# How a stored one decays through a subthreshold write transistor

A two-transistor (2T) gain cell holds its bit as charge on a storage node. The node is connected to the gate of the read transistor and to one end of the write transistor. While the cell holds its data, the write transistor is biased below threshold, and its current drains a stored one into the write bitline. The aim is a closed formula for the node voltage at any time.

At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and signs

The write transistor is n-channel. The write bitline is held at 0 V, and all voltages are measured from it. The node voltage is $V(t)$, with $V(0)=V_0>0$. The current $I$ is positive when it discharges the node into the bitline. The symbol $q$ is the positive elementary charge, $k$ is the Boltzmann constant, $T$ is the uniform temperature, and

$$v=\frac{kT}{q}$$

is the thermal voltage. The derivation uses these premises:

1. The gate, the body and all other electrodes near the node stay at fixed potentials.
2. The node capacitance $C$ does not depend on $V$.
3. The write transistor carries the whole leakage of the node.
4. The channel is in weak inversion. Its electrostatic potential is uniform from end to end and is set by the gate and the body. Its electrons obey Boltzmann statistics.
5. There is no drain-induced barrier lowering (DIBL): the node voltage changes neither the channel potential nor the channel length $L$.
6. The channel current follows the momentary value of $V$ as in a steady state, and no electrons are generated or lost within the channel.

## 2. The current of the write transistor

Let $z$ run along the channel from the bitline end, $z=0$, to the node end, $z=L$. Let $N(z)$ be the number of channel electrons per unit area.

**Predict:** the channel potential is uniform. Which transport mechanism remains, drift or diffusion?

Drift needs a field along the channel, and a uniform potential has none. Diffusion remains. With a uniform diffusion coefficient $D$ and channel width $W$, the number of electrons passing per unit time towards the node is $-WD\,dN/dz$. By premise 6 this flow is the same at every $z$, so $dN/dz$ is constant and $N$ is a straight line between its end values:

$$-\frac{dN}{dz}=\frac{N(0)-N(L)}{L}.$$

The end values follow from equilibrium with the two contacts. The electron energy levels are the same at both ends of the channel, because the potential is uniform. The electrochemical potential of electrons in the node lies lower than that in the bitline by $qV$, because the node is positive. Boltzmann statistics then give

$$N(L)=N(0)\,e^{-qV/kT}=N(0)\,e^{-V/v}.$$

Each electron that reaches the node removes one elementary charge from its positive charge. The discharge current is therefore

$$I=\frac{qWD}{L}\,[N(0)-N(L)]=I_0\left(1-e^{-V/v}\right),\qquad I_0=\frac{qWD\,N(0)}{L}.$$

The density $N(0)$ is fixed by the bitline, gate and body potentials. By premise 5 it does not change with $V$, so $I_0$ is a constant.

**Predict:** what does the current become for $V\gg v$, and what does it become at $V=0$?

For $V\gg v$ the exponential tends to zero and $I$ tends to $I_0$. This identifies $I_0$ as the saturated off current. At $V=0$ the two ends have equal electron densities and the current vanishes.

## 3. The equation for the node

By premises 1 and 2, a change $dV$ of the node voltage changes the node charge by $C\,dV$. By premise 3, that charge leaves through the write transistor. Charge conservation gives

$$C\frac{dV}{dt}=-I_0\left(1-e^{-V/v}\right).\tag{1}$$

**Predict:** compare the node with an ideal constant-current discharge, $V_0-I_0t/C$. Does the node lie above or below this straight line at later times?

For $V>0$ the factor in brackets is smaller than one. The node therefore falls more slowly than the line and lies above it for $t>0$. Section 6 finds the gap.

## 4. A variable that decays exponentially

Equation (1) is nonlinear in $V$. It becomes linear if there is a function $u(V)$ that obeys

$$\frac{du}{dt}=-\frac{u}{\tau},\qquad \tau=\frac{Cv}{I_0}.$$

The quantity $\tau$ is a time, since $Cv$ is a charge and $I_0$ is a charge per time.

**Predict:** use the chain rule and equation (1) to find the condition on $u(V)$.

The chain rule gives

$$\frac{du}{dt}=\frac{du}{dV}\frac{dV}{dt}=-\frac{I_0}{C}\left(1-e^{-V/v}\right)\frac{du}{dV}.$$

Setting this equal to $-u/\tau=-I_0u/(Cv)$ and dividing by the common factors leaves

$$\frac1u\frac{du}{dV}=\frac{1}{v\left(1-e^{-V/v}\right)}.$$

Multiply the numerator and denominator on the right by $e^{V/v}$:

$$\frac1u\frac{du}{dV}=\frac{e^{V/v}/v}{e^{V/v}-1}=\frac{d}{dV}\ln\left(e^{V/v}-1\right).$$

The numerator is the derivative of the denominator, which is why the logarithm appears. Integration gives $u$ up to a constant factor, which cancels from the linear equation. Choose the factor one:

$$u=e^{V/v}-1.$$

## 5. The closed decay law

**Predict:** solve $du/dt=-u/\tau$ from the starting value $u_0=e^{V_0/v}-1$, then return to $V$.

The product $u\,e^{t/\tau}$ has the time derivative

$$\left(\frac{du}{dt}+\frac{u}{\tau}\right)e^{t/\tau}=0,$$

so it keeps its initial value $u_0$. Hence $u=u_0e^{-t/\tau}$, or

$$\boxed{\,e^{V/v}-1=\left(e^{V_0/v}-1\right)\exp\left(-\frac{I_0t}{Cv}\right)\,}\tag{2}$$

Adding one and taking the logarithm gives the voltage explicitly:

$$V(t)=v\ln\left[1+\left(e^{V_0/v}-1\right)e^{-t/\tau}\right].\tag{3}$$

At $t=0$ the bracket equals $e^{V_0/v}$, so $V(0)=V_0$ as required. The term added to one is positive at every finite time, so $V$ stays positive and approaches zero as $t\to\infty$.

Equation (2) can also be solved for the time at which the node reaches a chosen voltage $V$ with $0<V<V_0$:

$$t(V)=\tau\ln\frac{e^{V_0/v}-1}{e^{V/v}-1}.\tag{4}$$

If $V$ is the lowest voltage that still reads as a one, $t(V)$ is the retention time under the stated premises.

## 6. The linear stretch

**Predict:** for $V\gg v$, which term dominates $e^{V/v}-1$? Factor it out of both voltage terms in equation (4).

The exponential dominates. Write $e^{V/v}-1=e^{V/v}(1-e^{-V/v})$, and do the same for $V_0$. The logarithm then splits into two parts:

$$t(V)=\frac{C(V_0-V)}{I_0}+\tau\ln\frac{1-e^{-V_0/v}}{1-e^{-V/v}}.\tag{5}$$

Here $\tau/v=C/I_0$ was used. The first part is the constant-current time,

$$t_{\rm lin}(V)=\frac{C(V_0-V)}{I_0}.$$

The second part is positive because $V<V_0$. It is the delay that arises because the transistor current is smaller than $I_0$.

To bound this delay, replace the numerator $1-e^{-V_0/v}$ by the larger value one. Then

$$0<t-t_{\rm lin}<\tau\ln\frac{1}{1-e^{-V/v}}=\tau\ln\left(1+\frac{1}{e^{V/v}-1}\right)<\frac{\tau}{e^{V/v}-1}.$$

The last step uses $\ln(1+y)<y$ for $y>0$. For $V\gg v$ the bound falls as $e^{-V/v}$, so the decay approaches the straight line

$$V\simeq V_0-\frac{I_0t}{C}.$$

Multiplying equation (5) by $I_0/C$ and rearranging gives the gap between the node and the line at the same time:

$$V-\left(V_0-\frac{I_0t}{C}\right)=v\ln\frac{1-e^{-V_0/v}}{1-e^{-V/v}}.$$

The gap is positive for $t>0$, which confirms the prediction in Section 3.

## 7. The exponential tail

**Predict:** when $V\ll v$, what does the transistor look like to the node?

Expanding the exponential to first order gives $1-e^{-V/v}\simeq V/v$, and hence $I\simeq I_0V/v$. The transistor acts as a resistor of value $v/I_0$. Together with $C$ it gives the time constant $Cv/I_0=\tau$.

The closed law also supplies the prefactor of this exponential. Equation (3) reads $V=v\ln(1+u)$. For $u>0$,

$$u-\frac{u^2}{2}<\ln(1+u)<u.$$

To prove this, note that all three expressions vanish at $u=0$ and that their derivatives obey $1-u<1/(1+u)<1$. The left inequality holds because $(1-u)(1+u)=1-u^2<1$. Dividing by $u$ shows that $V/(vu)$ lies between $1-u/2$ and one. As $u\to0$,

$$V\simeq v\left(e^{V_0/v}-1\right)e^{-t/\tau}.\tag{6}$$

**Predict:** does the tail, extended back to $t=0$, start at $V_0$?

It starts at $v(e^{V_0/v}-1)$. This is larger than $V_0$, since $e^y-1>y$ for $y>0$. The two values approach each other when $V_0\ll v$, and in that case the whole decay is exponential. When $V_0\gg v$, the prefactor carries the memory of the linear stretch that came first.

Solving equation (6) for the time gives the tail estimate

$$t_{\rm tail}(V)=\tau\ln\frac{v\left(e^{V_0/v}-1\right)}{V}.$$

Subtracting equation (4) yields

$$t_{\rm tail}-t=\tau\ln\frac{e^{V/v}-1}{V/v}>0.$$

The closed time therefore lies between the two estimates for every $0<V<V_0$:

$$t_{\rm lin}(V)<t(V)<t_{\rm tail}(V).$$

## 8. Where the two regimes meet

The straight line reaches zero at $t_z=CV_0/I_0$.

**Predict:** what is the node voltage at that moment?

Since $t_z/\tau=V_0/v$, equation (3) gives

$$V(t_z)=v\ln\left[1+\left(e^{V_0/v}-1\right)e^{-V_0/v}\right]=v\ln\left(2-e^{-V_0/v}\right).$$

For $V_0\gg v$ this tends to $v\ln2$. The node is then at a fraction of the thermal voltage, between the linear and exponential regimes.

## 9. Numerical illustration

Take a model 2T cell of the 65 nm silicon generation with $C$ = 1 fF and $I_0$ = 1 pA at 85 °C. Since $C$ and $I_0$ are specified directly, no channel dimension enters the calculation. The stored one is assumed to start at $V_0$ = 0.9 V, and the lowest readable one is assumed to be 500 mV.

The temperature is 358.15 K, so

- the thermal voltage is $v$ = 30.9 mV;
- the tail time constant is $\tau=Cv/I_0$ = 0.0309 ms;
- the initial slope is close to $-I_0/C$, whose magnitude is 1 V/ms.

**Predict:** the read limit is far above $v$. Which estimate will lie closer to the closed retention time?

The table evaluates equation (4) and both estimates at four node voltages.

| Node voltage (mV) | Linear estimate (ms) | Closed law (ms) | Tail estimate (ms) |
|---:|---:|---:|---:|
| 500 | 0.4000 | 0.4000 | 0.8140 |
| 100 | 0.8000 | 0.8012 | 0.8637 |
| 10 | 0.8900 | 0.9296 | 0.9348 |
| 1 | 0.8990 | 1.0053 | 1.0058 |

In the first two rows the linear estimate is closer to the closed law. In the last two rows the tail estimate is closer. At the read limit, the delay beyond the linear estimate is 2.84 × 10⁻¹² s.

Around which node voltage does the closed law pass from the linear estimate to the tail estimate? The plot shows all three times against the node voltage $V$, with $C$ = 1 fF, $I_0$ = 1 pA, $V_0$ = 0.9 V and the temperature of 85 °C held fixed. The closed law follows the linear estimate at high $V$, leaves it around the thermal voltage $v$ = 30.9 mV, and joins the tail estimate at low $V$.

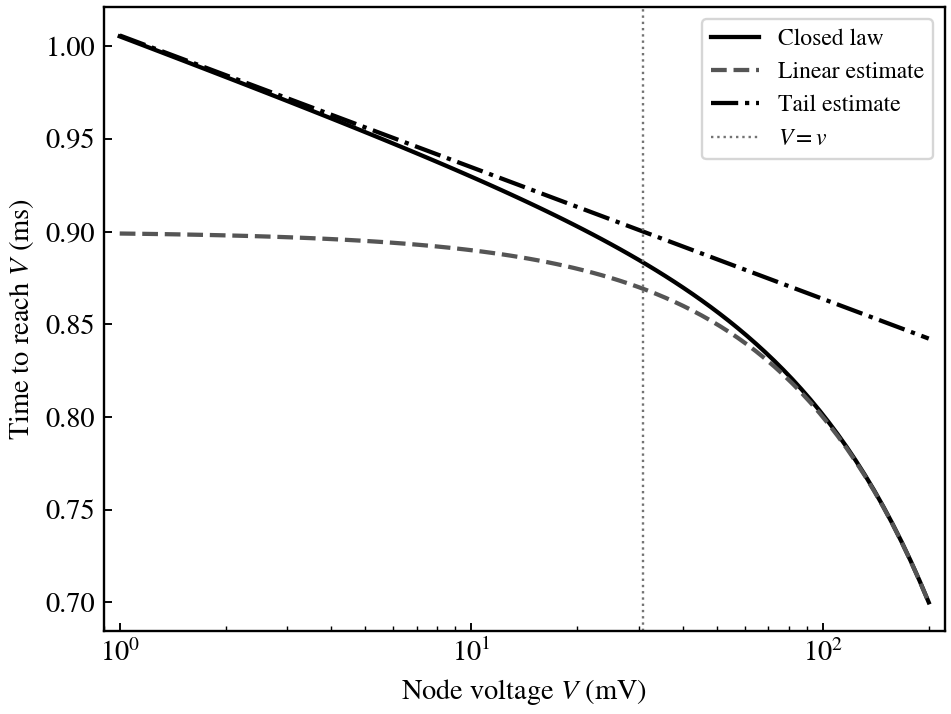

The straight line reaches zero at 0.900 ms, when the node still holds 21.4 mV. For the assumed starting voltage and read limit, the model cell retains its one for **0.400 ms**.